\section*{Chiral decomposition of ABAB tetralayer graphene: comments on the coupling of next-nearest layers}

\subsection*{The result and its notation}

Layer $j=1,\dots,N$ has the two sites $A_j$ and $B_j$. Near the corner $K$ of the Brillouin zone, with $\mathbf k$ measured from $K$ and $\kappa=k_x+ik_y=k\,e^{i\theta}$, the in-plane matrix element is $\langle A_j|H|B_j\rangle=\hbar v\kappa^*$. All site energies are zero, and $\varepsilon=\hbar vk$.

In ABA stacking the sites $B_1,A_2,B_3,A_4,\dots$ lie on one vertical line. The site of layer $j$ on this line is called $d_j$, the other one $n_j$. Neighbours on the line are coupled by $\langle d_j|H|d_{j+1}\rangle=\gamma_1>0$. With $v$ and $\gamma_1$ alone, the $N$-layer separates into bilayers with the couplings
\begin{equation}
\gamma_1\lambda_r,\qquad \lambda_r=2\cos\frac{r\pi}{N+1},\qquad r=1,\dots,\lfloor N/2\rfloor ,
\label{eq:result}
\end{equation}
plus one monolayer cone if $N$ is odd. In ABC stacking, for $\varepsilon\ll\gamma_1$, two bands $E=\pm\varepsilon^N/\gamma_1^{N-1}$ remain on the outer layers, with winding number $N$ and density of states $g(E)\propto|E|^{2/N-1}$.

The comments examine one premise: that layers $j$ and $j+2$ have no matrix element between them.

\subsection*{Comments}

\paragraph{1. On ``separates into bilayers''.}
Let $T$ be the $N\times N$ matrix with ones next to the diagonal and zeros elsewhere. The coupling among the $d$ sites is $\gamma_1T$, and the standing waves
\begin{equation}
\psi_r(j)=\sqrt{\frac{2}{N+1}}\,\sin\frac{rj\pi}{N+1}
\end{equation}
satisfy $T\psi_r=\lambda_r\psi_r$. A standing wave alone does not give a bilayer, because $\langle n_j|H|d_j\rangle$ is $\hbar v\kappa^*$ in odd layers and $\hbar v\kappa$ in even ones. The step needed is to cut each wave into its odd-layer part $u_r$ and its even-layer part $w_r$, both multiplied by $\sqrt2$.

Reversing the sign of $\psi_r$ on even layers produces a wave with eigenvalue $-\lambda_r$. For $\lambda_r\neq0$ the two waves are orthogonal, so both parts carry equal weight and $u_r$, $w_r$ are normalised. Since $T$ joins odd layers to even ones, $Tu_r=\lambda_rw_r$ and $Tw_r=\lambda_ru_r$. The four states made from $u_r$ and $w_r$ on the $n$ and $d$ sites then form a closed set. It is a chain with the links $\varepsilon,\ \gamma_1\lambda_r,\ \varepsilon$, which is a bilayer, and its energies are
\begin{equation}
E=\pm\frac{\gamma_1\lambda_r}{2}\pm\sqrt{\frac{\gamma_1^2\lambda_r^2}{4}+\varepsilon^2}
\end{equation}
with independent signs. For odd $N$ the wave $r=(N+1)/2$ has $\lambda_r=0$ and vanishes on even layers. Its $n$ and $d$ states are joined by $\hbar v\kappa^*$ alone and give the cone $E=\pm\varepsilon$.

For $N=4$ there are two bilayers, with $\lambda_1=(\sqrt5+1)/2$ and $\lambda_2=(\sqrt5-1)/2$.

\paragraph{2. On ``with $v$ and $\gamma_1$ alone''.}
The argument of comment 1 uses a single layer matrix, $T$. If layers two apart are coupled, a second one appears. Let $S$ have ones at the positions $(j,j\pm2)$ and zeros elsewhere. Sites $n_j$ and $n_{j+2}$ lie above each other, and so do $d_j$ and $d_{j+2}$. With the convention that their matrix elements are $\gamma_2/2$ and $\gamma_5/2$, the Hamiltonian gains
\begin{equation}
H_{nn}=\frac{\gamma_2}{2}\,S,\qquad \delta H_{dd}=\frac{\gamma_5}{2}\,S .
\end{equation}
The decomposition would survive if the standing waves diagonalised $S$ as well. Two steps in $T$ lead to the second neighbour or back to the start, and the return has two routes from an inner layer but one from an end layer. Therefore, for $N\ge2$,
\begin{equation}
S=T^2-2+P_{\rm end},
\label{eq:S}
\end{equation}
where $P_{\rm end}$ projects on layers $1$ and $N$. The part $T^2-2$ respects the decomposition. For $N\ge4$ the end layers break it, through
\begin{equation}
\langle\psi_r|S|\psi_s\rangle=\frac{4}{N+1}\,\sin\frac{r\pi}{N+1}\,\sin\frac{s\pi}{N+1}
\qquad (r\neq s,\ r+s\ \text{even}).
\end{equation}
In the tetralayer the wave $r=1$ is coupled to $r=3$, and $r=3$ is the wave $r=2$ with its even layers reversed. The two bilayers are thus mixed.

\paragraph{3. On the phases.}
Replacing $|n_j\rangle$ by $e^{-i\theta}|n_j\rangle$ in odd layers and by $e^{i\theta}|n_j\rangle$ in even layers turns every in-plane element into $\varepsilon$. The new term $H_{nn}$ joins layers of equal parity and is unchanged. The spectrum therefore depends on $k$ and not on $\theta$, with the new couplings as without them.

\paragraph{4. On ``low-energy bands''.}
For $\varepsilon\ll\gamma_1$ and $|E|\ll\gamma_1$ the $d$ sites can be eliminated. With $\gamma_5=0$ this leaves a matrix on the four $n$ sites,
\begin{equation}
H_{\rm eff}=\frac{\gamma_2}{2}\,S-Q\,T^{-1},\qquad Q=\frac{\varepsilon^2}{\gamma_1}.
\label{eq:eff}
\end{equation}
Written in the bilayer states $(u_1,w_1,u_2,w_2)$ it reads
\begin{equation}
H_{\rm eff}=\begin{pmatrix}
\dfrac{\gamma_2}{\sqrt5}-\dfrac{Q}{\lambda_1}\sigma_x & \dfrac{\gamma_2}{2\sqrt5}\,\sigma_z\\
\dfrac{\gamma_2}{2\sqrt5}\,\sigma_z & -\dfrac{\gamma_2}{\sqrt5}-\dfrac{Q}{\lambda_2}\sigma_x
\end{pmatrix}.
\label{eq:bil}
\end{equation}
So $\gamma_2$ does two things. It shifts the two bilayers in opposite directions by $\gamma_2/\sqrt5$, and it mixes them with half that strength. The mixing has opposite signs on odd and even layers, hence the $\sigma_z$. Since $\sigma_z$ exchanges the eigenstates of $\sigma_x$, it joins the electron band of one bilayer to the hole band of the other.

\paragraph{5. On a tempting shortcut.}
Suppose that $\gamma_2>0$ and that the shifts are kept while the mixing is dropped. The hole band of bilayer 1 then starts at $+\gamma_2/\sqrt5$ and falls with $k$, and the electron band of bilayer 2 starts at $-\gamma_2/\sqrt5$ and rises. They overlap by $2\gamma_2/\sqrt5$ and cross at $Q=2\gamma_2/5$, at the energy $\gamma_2/5$. The neutral tetralayer would be a semimetal. With two spins and two valleys it would hold
\begin{equation}
n=\frac{k^2}{\pi}=\frac{2\gamma_1\gamma_2}{5\pi(\hbar v)^2}
\label{eq:n}
\end{equation}
electrons per area and as many holes.

This conclusion is wrong for the Hamiltonian at hand. The crossing bands are a pair that $\sigma_z$ joins, and at the crossing their energies coincide, so the mixing acts there at first order. It separates them by $\gamma_2/\sqrt5$ at that $k$.

\paragraph{6. On solving the mixed problem.}
After the step of comment 3, the Hamiltonian is unchanged when layer $j$ is exchanged with layer $5-j$. Even and odd combinations, $(n_1\pm n_4)/\sqrt2$ and $(n_2\pm n_3)/\sqrt2$, split \eqref{eq:eff} into
\begin{equation}
H_+=\begin{pmatrix}Q&\frac{\gamma_2}{2}-Q\\ \frac{\gamma_2}{2}-Q&0\end{pmatrix},\qquad
H_-=\begin{pmatrix}-Q&-\frac{\gamma_2}{2}-Q\\ -\frac{\gamma_2}{2}-Q&0\end{pmatrix}.
\end{equation}
The four bands follow:
\begin{align}
E_+&=\frac Q2\pm\sqrt{\frac{Q^2}{4}+\Bigl(Q-\frac{\gamma_2}{2}\Bigr)^2},\label{eq:Ep}\\
E_-&=-\frac Q2\pm\sqrt{\frac{Q^2}{4}+\Bigl(Q+\frac{\gamma_2}{2}\Bigr)^2}.\label{eq:Em}
\end{align}
At $\gamma_2=0$ they return the bilayer energies $\pm Q/\lambda_1$ and $\pm Q/\lambda_2$. At $k=0$ the fourfold level $E=0$ splits into $\pm\gamma_2/2$, each twofold.

\paragraph{7. On ``first correction''.}
The phrase has two meanings here. For $\gamma_2\ll Q\ll\gamma_1$, expansion of \eqref{eq:Ep} and \eqref{eq:Em} in $\gamma_2$ moves both bands of bilayer 1 by $+\gamma_2/\sqrt5$ and both bands of bilayer 2 by $-\gamma_2/\sqrt5$. In that range the labels $r=1,2$ keep their meaning and the correction is a rigid shift.

For $Q$ comparable with $\gamma_2$, shift and mixing are of the same order as the band energies, and \eqref{eq:Ep} has to be used whole. Its lower band touches $E=0$ at $Q=\gamma_2/2$ and is negative elsewhere. Its upper band has its minimum $2\gamma_2/5$ at $Q=3\gamma_2/10$. The bands \eqref{eq:Em} stay outside the interval from $-\gamma_2/2$ to $\gamma_2/2$. To leading order in $\gamma_2/\gamma_1$ the neutral tetralayer thus has the gap
\begin{equation}
E_g\simeq\frac{2}{5}\,\gamma_2 .
\label{eq:lead}
\end{equation}
The shortcut of comment 5 has the order of magnitude right and the character wrong: an overlap stands where the mixed problem has a gap.

The two bands \eqref{eq:Ep} are compared here with the crossing pair of comment 5, for $\gamma_2>0$ and $\gamma_5=0$ and to leading order in $\gamma_2/\gamma_1$. Without the mixing the bands cross at $Q=2\gamma_2/5$; with it the lower band rises only to $E=0$ and the upper one never falls below $2\gamma_2/5$. Towards larger $Q$ the mixed bands approach the rigidly shifted ones.

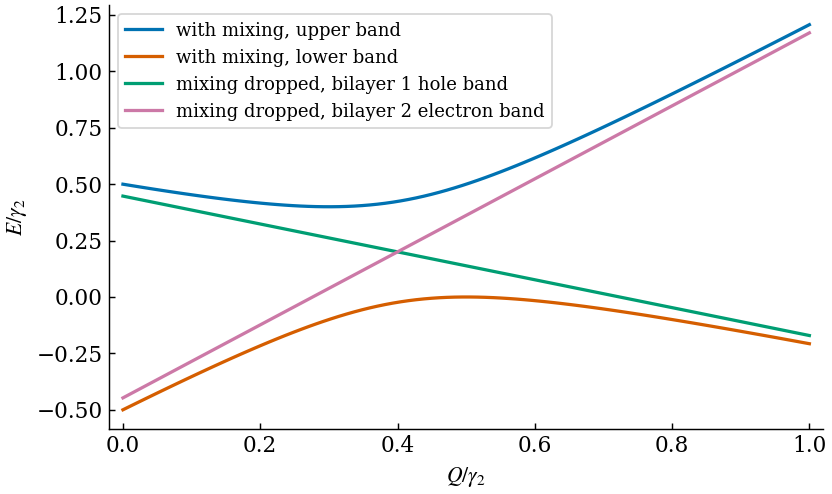

\paragraph{8. On avoiding the elimination.}
The band edges can be found without $\varepsilon\ll\gamma_1$. Set $x=E/\gamma_1$, $y=\varepsilon^2/\gamma_1^2$ and $u=\gamma_2/(2\gamma_1)$, with $0<u<\frac12$. The layer exchange splits the full $8\times8$ problem into two $4\times4$ problems with the characteristic polynomials
\begin{equation}
p_\pm=y^2-(2x^2\mp x\pm2u)\,y+(x^2-u^2)(x^2\mp x-1).
\end{equation}
Each is quadratic in $y$. An energy is allowed if $p_+$ or $p_-$ has a root $y\ge0$. The discriminant of $p_+$ is
\begin{equation}
\Delta_+=x\,\bigl[(5+8u+4u^2)\,x-4u(1+u)\bigr].
\end{equation}
It is negative between its two zeros, so $p_+$ has no state there. For $|x|<u$ the roots of $p_-$ have a positive product and a negative sum, so $p_-$ has no state with $y\ge0$ either. The upper zero of $\Delta_+$ is smaller than $u$. At both zeros the double root $y$ is positive, so both energies are reached by a band. The gap therefore extends from $E=0$ to
\begin{equation}
E_g=\frac{\gamma_1\gamma_2\,(2\gamma_1+\gamma_2)}{5\gamma_1^2+4\gamma_1\gamma_2+\gamma_2^2}
=\frac{2\gamma_2}{5}\Bigl(1-\frac{3\gamma_2}{10\gamma_1}+\dots\Bigr).
\label{eq:gap}
\end{equation}
At $k=0$ four of the eight levels are negative. No level can pass through the gap as $k$ grows, so four bands lie below it at every $k$, and charge neutrality places the Fermi level in the gap.

\paragraph{9. On the sign of $\gamma_2$.}
In-plane hopping and $\gamma_1$ join $A$ sites to $B$ sites, while $\gamma_2$ joins equal letters. Reversing the sign of all $B$ states maps $H(\gamma_2)$ onto $-H(-\gamma_2)$. For $\gamma_2<0$ the spectrum is the mirror image in energy: the gap keeps its width, with $|\gamma_2|$ in \eqref{eq:gap}, and lies below $E=0$.

\paragraph{10. On the other skipped coupling.}
The element $\gamma_5/2$ acts on the $d$ sites. At $k=0$ these are separate from the $n$ sites, so $\gamma_5$ leaves the levels $\pm\gamma_2/2$ untouched. At finite $k$, expansion of the inverse of $\gamma_1T+\gamma_5S/2$ adds to \eqref{eq:eff} the term
\begin{equation}
\delta H_{\rm eff}=\frac{\gamma_5Q}{2\gamma_1}\,T^{-1}ST^{-1}.
\end{equation}
The eigenvalues of $T^{-1}ST^{-1}$ are $-1\pm\sqrt2$, each twofold. At the valence edge, $Q=\gamma_2/2$, this term can move a level by at most $(1+\sqrt2)\,|\gamma_5|\gamma_2/(4\gamma_1)$. If $\gamma_5$ is comparable with $\gamma_2$, that is one order higher in $\gamma_2/\gamma_1$ than the gap.

\paragraph{11. On the size of the correction.}
Take a model tetralayer with the assumed parameters $\gamma_1=$ 400 meV, $\gamma_2=$ 20 meV and $\hbar v=$ 0.66 eV\,nm, and with $\gamma_5=0$. All results below belong to this model.

\begin{center}
\begin{tabular}{lr}
Quantity & Value (meV)\\ \hline
Coupling of bilayer 1, $\gamma_1\lambda_1$ & 647\\
Coupling of bilayer 2, $\gamma_1\lambda_2$ & 247\\
Rigid shift $\gamma_2/\sqrt5$ & 8.94\\
Overlap if the mixing is dropped & 17.9\\
Gap, leading order \eqref{eq:lead} & 8.00\\
Gap, eight-band result \eqref{eq:gap} & 7.88\\
$\varepsilon$ at the valence edge & 63.2\\
$\varepsilon$ at the conduction edge & 49.9
\end{tabular}
\end{center}

The leading-order gap is too large by 1.5 percent. The valence edge lies on a circle of radius 0.0958 nm$^{-1}$ around $K$. The shortcut of comment 5 would place 23.4 electrons, and as many holes, in a square of side 100 nm at neutrality. The model has none at zero temperature. An assumed $\gamma_5$ of 20 meV could move the valence edge by at most 0.60 meV at the order considered in comment 10.

\paragraph{12. On the ABC half of the result.}
In ABCA stacking $B_j$ lies below $A_{j+1}$, and the links form one chain from $A_1$ to $B_4$. The same premise is at work: next-nearest layers would add the vertical links $A_1$--$B_3$ and $A_2$--$B_4$. With the value $\gamma_2/2$ for each, elimination of the six inner sites at $E=0$ gives
\begin{equation}
\langle A_1|H_{\rm eff}|B_4\rangle=-\frac{(\hbar v\kappa^*)^4}{\gamma_1^3}-\frac{\gamma_2\,\hbar v\kappa^*}{\gamma_1}.
\label{eq:abc}
\end{equation}
The first term is the stated result for $N=4$: its modulus is $\varepsilon^4/\gamma_1^3$, its phase winds four times, and $g\propto k\,|dk/dE|$ gives $|E|^{-1/2}$. The second term winds once and prevails for $\varepsilon^3<\gamma_1^2|\gamma_2|$. The fourfold touching point then becomes four cones of equal winding sense, one at $K$ and three at $\varepsilon=(\gamma_1^2|\gamma_2|)^{1/3}$. Coupling between next-nearest layers thus opens a gap in the ABAB tetralayer, whereas in the ABCA tetralayer it splits the touching point and conserves the total winding.